# Random ionised neighbours and the ionisation energy of Mg in Al$_x$Ga$_{1-x}$N

A neutral acceptor becomes a negative ion when it releases a hole into the valence band. The ionisation energy $E_A$ is the energy this costs. In a crystal with many ionised acceptors, the released hole is attracted by a neighbouring ion, and the cost falls. With ions placed at random at density $N$, the fall is

$$E_A=E_{A0}-f\,\frac{q^2N^{1/3}}{4\pi\varepsilon},\qquad f=\Gamma\!\left(\tfrac23\right)\left(\frac{4\pi}{3}\right)^{1/3}.$$

This guide derives the formula. At each **Predict** prompt, cover the lines below it and write down your own answer before reading on.

## 1. Conventions and premises

The elementary charge $q$ is positive, so an ionised acceptor carries $-q$ and a hole carries $+q$. Energies are those of the whole system, in SI units. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, with $\varepsilon_r$ the static relative permittivity of the host. The symbol $N$ is the number of *ionised* acceptors per volume, and $E_{A0}$ is the ionisation energy in the limit $N\to0$.

The derivation uses five premises.

1. **Random ions.** The ionised acceptors are points. Their positions are independent of each other and uniformly distributed over the crystal.
2. **Continuum host.** The host is a uniform, isotropic dielectric, and two point charges in it interact by Coulomb's law with permittivity $\varepsilon$.
3. **One neighbour.** Of the hole's Coulomb energy, the term with its nearest ionised acceptor is kept. The contributions of all other charges to the ionisation energy are taken to cancel.
4. **Unshifted neutral state.** The energy of the neutral acceptor does not depend on its neighbours.
5. **Uniform average.** The free hole's position is independent of the ion positions, and every position has equal weight. The quantity $E_A$ is the mean over these positions.

## 2. The energy balance

Let $E_0$ be the energy of the system with the acceptor neutral. Let $E_\infty$ be its energy after ionisation, with the hole at the valence band edge and far from every ion. By definition,

$$E_{A0}=E_\infty-E_0.$$

Now let the released hole sit at a distance $r$ from its nearest ionised acceptor.

> **Predict.** Which of the two energies changes, and does it go up or down?

Premise 4 leaves $E_0$ as it was. Premise 3 adds one Coulomb term to the final energy:

$$U(r)=\frac{(+q)(-q)}{4\pi\varepsilon r}=-\frac{q^2}{4\pi\varepsilon r}.$$

The charges have opposite signs, so $U(r)$ is negative and the final state goes down. The ionisation energy for this hole position is

$$E_A(r)=E_\infty+U(r)-E_0=E_{A0}-\frac{q^2}{4\pi\varepsilon r}.$$

By premise 5 we need the mean of this expression. The factors $q^2$ and $4\pi\varepsilon$ do not depend on position, so

$$E_A=E_{A0}-\frac{q^2}{4\pi\varepsilon}\left\langle\frac1r\right\rangle .$$

The physics is now in place. What remains is a question of geometry: what is the mean inverse distance from a point to the nearest of many randomly placed points?

## 3. The chance that a sphere is empty

Fix the position of the hole. Put $n$ ions into a volume $V$, with $N=n/V$, and draw a sphere of radius $r$ around the hole that lies inside $V$. The nearest ion is farther away than $r$ precisely when the sphere contains no ion.

> **Predict.** What is the probability that one given ion lies outside the sphere? What is it for all $n$ ions together?

A uniformly placed ion falls inside the sphere with a probability equal to the ratio of the volumes. It therefore lies outside with probability

$$1-\frac{4\pi r^3}{3V}=1-\frac{4\pi N r^3}{3n}.$$

The ions are independent, so the probabilities multiply:

$$S_n(r)=\left(1-\frac{4\pi N r^3}{3n}\right)^{n}.$$

Let the crystal grow at fixed density, so that $n\to\infty$ while $N$ and $r$ stay fixed. The limit $(1-c/n)^n\to e^{-c}$ gives

$$S(r)=\exp\!\left(-\frac{4\pi N r^3}{3}\right).$$

The exponent is minus the mean number of ions in the sphere. It is convenient to collect the density in one inverse length,

$$a=\left(\frac{4\pi N}{3}\right)^{1/3},\qquad S(r)=e^{-(ar)^3}.$$

## 4. The distribution of the nearest distance

Let $w(r)\,dr$ be the probability that the nearest ion lies between $r$ and $r+dr$.

> **Predict.** How does $w(r)$ follow from $S(r)$, and what sign does the derivative need?

The nearest ion lies in this interval if the sphere of radius $r$ is empty but the sphere of radius $r+dr$ is not. The probability is $S(r)-S(r+dr)$, and so

$$w(r)=-\frac{dS}{dr}=4\pi N r^2\exp\!\left(-\frac{4\pi N r^3}{3}\right).$$

The two factors can be read separately. The factor $4\pi N r^2\,dr$ is the mean number of ions in a thin shell at $r$, and the exponential is the probability that nothing lies closer.

The normalisation follows from the end values of $S$:

$$\int_0^\infty w(r)\,dr=S(0)-S(\infty)=1-0=1.$$

## 5. The mean inverse distance

The mean we need is

$$\left\langle\frac1r\right\rangle=\int_0^\infty\frac{w(r)}{r}\,dr=\int_0^\infty4\pi N r\,\exp\!\left(-\frac{4\pi N r^3}{3}\right)dr.$$

> **Predict.** The Coulomb energy diverges at $r=0$. Does the integral diverge as well?

It converges. The shell factor $r^2$ outweighs $1/r$, so the integrand goes to zero as $4\pi N r$ at small $r$. At large $r$ the exponential makes it converge.

> **Predict.** Which new variable turns the exponential into $e^{-u}$, and what becomes of $w(r)\,dr$?

Take $u=(ar)^3=4\pi N r^3/3$. Then

$$du=4\pi N r^2\,dr,\qquad w(r)\,dr=e^{-u}\,du,\qquad \frac1r=a\,u^{-1/3}.$$

The limits $0$ and $\infty$ stay the same. The integral becomes

$$\left\langle\frac1r\right\rangle=a\int_0^\infty u^{-1/3}e^{-u}\,du.$$

The gamma function is defined for $z>0$ by $\Gamma(z)=\int_0^\infty u^{z-1}e^{-u}\,du$. Here $z-1=-\tfrac13$, so $z=\tfrac23$, and

$$\left\langle\frac1r\right\rangle=a\,\Gamma\!\left(\tfrac23\right)=\Gamma\!\left(\tfrac23\right)\left(\frac{4\pi}{3}\right)^{1/3}N^{1/3}=f\,N^{1/3}.$$

The numerical factor is $f$ = 2.183. It contains no property of the host or of the acceptor.

## 6. The result

Insert the mean inverse distance into the energy balance of section 2:

$$\boxed{E_A=E_{A0}-f\,\frac{q^2N^{1/3}}{4\pi\varepsilon}}$$

Write the lowering as a positive quantity,

$$\Delta=E_{A0}-E_A=f\,\frac{q^2N^{1/3}}{4\pi\varepsilon}.$$

The dimensions agree: $N^{1/3}$ is an inverse length, and $q^2/(4\pi\varepsilon)$ is an energy times a length. The limit agrees too, since $\Delta\to0$ as $N\to0$.

> **Predict.** By what factor must $N$ rise to double the lowering?

The lowering grows as $N^{1/3}$, so doubling it takes a factor $2^3=8$ in density.

## 7. A second route to the same factor

The factor $f$ can be checked without using $w(r)$. Let $\psi$ be a positive energy, and ask how probable it is that the attraction $|U|$ exceeds $\psi$.

> **Predict.** What does $|U|>\psi$ say about the distance $r$?

It says that the nearest ion is closer than $q^2/(4\pi\varepsilon\psi)$. With the abbreviation $b=a\,q^2/(4\pi\varepsilon)$, which is an energy, this gives

$$P(|U|>\psi)=1-S\!\left(\frac{q^2}{4\pi\varepsilon\psi}\right)=1-e^{-(b/\psi)^3}.$$

The mean of a positive random quantity equals the integral of this probability over all thresholds. With $t=b/\psi$,

$$\langle|U|\rangle=\int_0^\infty P(|U|>\psi)\,d\psi=b\int_0^\infty\frac{1-e^{-t^3}}{t^2}\,dt.$$

Integrate by parts, with $-1/t$ as the integral of $1/t^2$. The boundary term $-(1-e^{-t^3})/t$ vanishes at both ends: it goes as $-t^2$ for small $t$ and as $-1/t$ for large $t$. What remains is

$$\langle|U|\rangle=b\int_0^\infty3t\,e^{-t^3}\,dt=b\int_0^\infty u^{-1/3}e^{-u}\,du=b\,\Gamma\!\left(\tfrac23\right),$$

where $u=t^3$. Since $b\,\Gamma(\tfrac23)=f\,q^2N^{1/3}/(4\pi\varepsilon)$, both routes give the same $\Delta$.

## 8. Why the mean distance is not enough

A tempting shortcut is to find the mean distance $\langle r\rangle$ first and to put it into Coulomb's law.

> **Predict.** Would this shortcut give too large or too small a lowering?

The substitution of section 5 gives, with $r=u^{1/3}/a$,

$$\langle r\rangle=\frac1a\int_0^\infty u^{1/3}e^{-u}\,du=\frac{\Gamma(\tfrac43)}{a}.$$

The ratio of the correct mean to the shortcut is therefore

$$\frac{\langle1/r\rangle}{1/\langle r\rangle}=\Gamma\!\left(\tfrac23\right)\Gamma\!\left(\tfrac43\right).$$

Use $\Gamma(\tfrac43)=\tfrac13\Gamma(\tfrac13)$ and the reflection formula $\Gamma(z)\Gamma(1-z)=\pi/\sin(\pi z)$ at $z=\tfrac13$:

$$\Gamma\!\left(\tfrac23\right)\Gamma\!\left(\tfrac43\right)=\frac13\,\frac{\pi}{\sin(\pi/3)}=\frac{2\pi}{3\sqrt3}.$$

This equals 1.209, so the shortcut gives too small a lowering. The reason is the shape of $1/r$: a hole closer than average gains more energy than a hole equally far beyond the average loses.

## 9. How widely the lowering varies

The formula gives a mean. Individual hole positions have different values of $|U|$, and the same substitution measures their spread. For the second moment,

$$\left\langle\frac1{r^2}\right\rangle=a^2\int_0^\infty u^{-2/3}e^{-u}\,du=a^2\,\Gamma\!\left(\tfrac13\right).$$

> **Predict.** Does the standard deviation of $|U|$, divided by its mean, depend on density or permittivity?

The variance of $1/r$ is $a^2[\Gamma(\tfrac13)-\Gamma(\tfrac23)^2]$, and its mean is $a\,\Gamma(\tfrac23)$. The inverse length $a$ cancels in the quotient, and so does the Coulomb prefactor:

$$\frac{\sigma_U}{\Delta}=\sqrt{\frac{\Gamma(\tfrac13)}{\Gamma(\tfrac23)^2}-1}.$$

Its value is 0.679, whatever the density and the permittivity.

The third moment behaves differently. It contains $\int_0^\infty u^{-1}e^{-u}\,du$, which diverges logarithmically at $u=0$. Within the point-charge model, the mean and the variance of the attraction are finite, but its third moment is not.

## 10. Two choices that enter the formula

**Which density?** The neighbours that attract the hole are ionised acceptors. Suppose that a fraction $\phi$ of the acceptors is ionised and that their total density is $N_{\mathrm{Mg}}$. Then $N=\phi N_{\mathrm{Mg}}$.

> **Predict.** What happens if the total density is inserted in place of $N$, with $\phi=1/8$?

The computed lowering is too large by the factor $(N_{\mathrm{Mg}}/N)^{1/3}=\phi^{-1/3}$, which is 2 in this case.

**Which permittivity?** At fixed $N$, the lowering is proportional to $1/\varepsilon_r$. For two hosts with the same density of ionised acceptors,

$$\frac{\Delta_2}{\Delta_1}=\frac{\varepsilon_{r,1}}{\varepsilon_{r,2}}.$$

The host with the smaller permittivity has the larger lowering, because it weakens the attraction less.

## 11. Illustration: a model of Al$_x$Ga$_{1-x}$N:Mg

Take the composition $x$ = 0.3 and a density of ionised acceptors $N$ = 10¹⁸ cm$^{-3}$. The host is a model alloy whose relative permittivity is assumed to vary linearly with $x$. Its end values are assumed to be 9.5 at the GaN end and 8.5 at the AlN end. The ionisation energy at vanishing density is assumed to be $E_{A0}$ = 0.30 eV. The results below belong to this model.

**Permittivity.** Linear interpolation gives

$$\varepsilon_r(x)=(1-x)\,\varepsilon_r(0)+x\,\varepsilon_r(1),$$

which is 9.20 here and smaller than at the GaN end.

> **Predict.** Before reading the numbers, decide whether the alloy's lowering is larger or smaller than that of the GaN end at the same $N$.

**Lowering.** The prefactor $f q^2/(4\pi\varepsilon)$ is 3.42 × 10⁻⁸ eV cm. Multiplied by $N^{1/3}$ = 1.00 × 10⁶ cm$^{-1}$, it gives

$\Delta$ = 34.2 meV.

At the GaN end of the model, the same density gives 33.1 meV. The smaller permittivity of the alloy thus raises the lowering by 3.26 percent.

**Ionisation energy.** Subtraction from the assumed dilute value gives

$E_A$ = 0.266 eV.

How does the ionisation energy change with the density of ionised acceptors, and how much of the change does the shortcut of section 8 miss? The plot shows $E_A$ against $N$ for the model alloy, with $x$ = 0.3 and $E_{A0}$ = 0.30 eV held fixed, once from the mean inverse distance and once from the inverse of the mean distance. Both curves fall as $N$ rises, but the shortcut stays above the correct mean, and the gap widens with density.

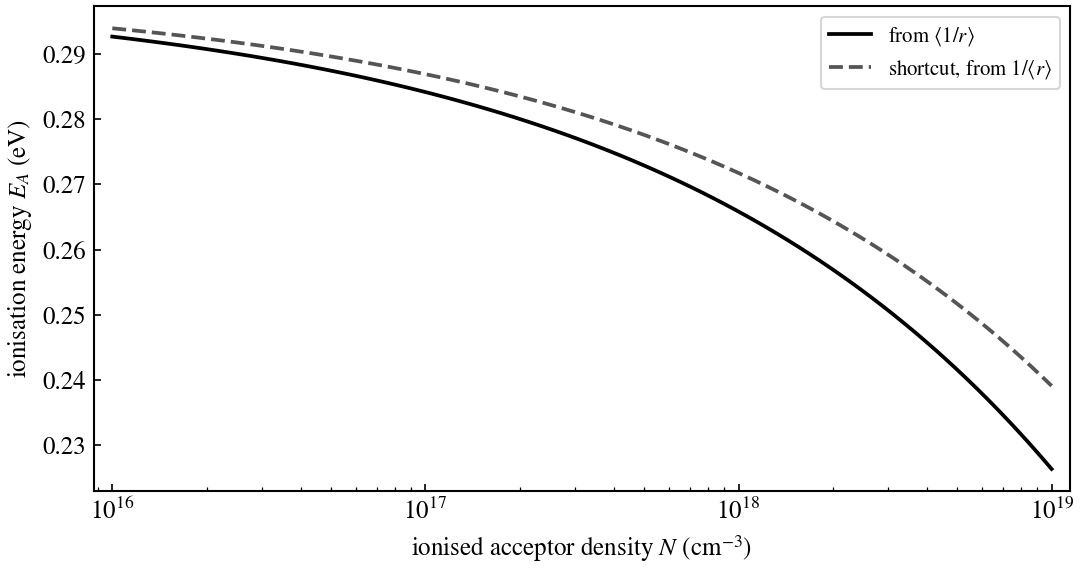

**Spread.** By section 9, the standard deviation of the attraction over the hole positions is 23.2 meV. The mean distance from the hole to the nearest ion is 5.54 nm.

**Close encounters.** For $r$ below $r_c=q^2/(4\pi\varepsilon E_{A0})$, the local value $E_A(r)$ is negative, so we ask how much these positions contribute to the mean. In the model $r_c$ = 0.522 nm. With $u_c=4\pi N r_c^3/3$, the substitution of section 5 gives their share of $\Delta$ as

$$\frac{1}{\Gamma(\tfrac23)}\int_0^{u_c}u^{-1/3}e^{-u}\,du.$$

This share is 0.78 percent. Leaving these positions out of the integral would reduce the lowering by 0.27 meV.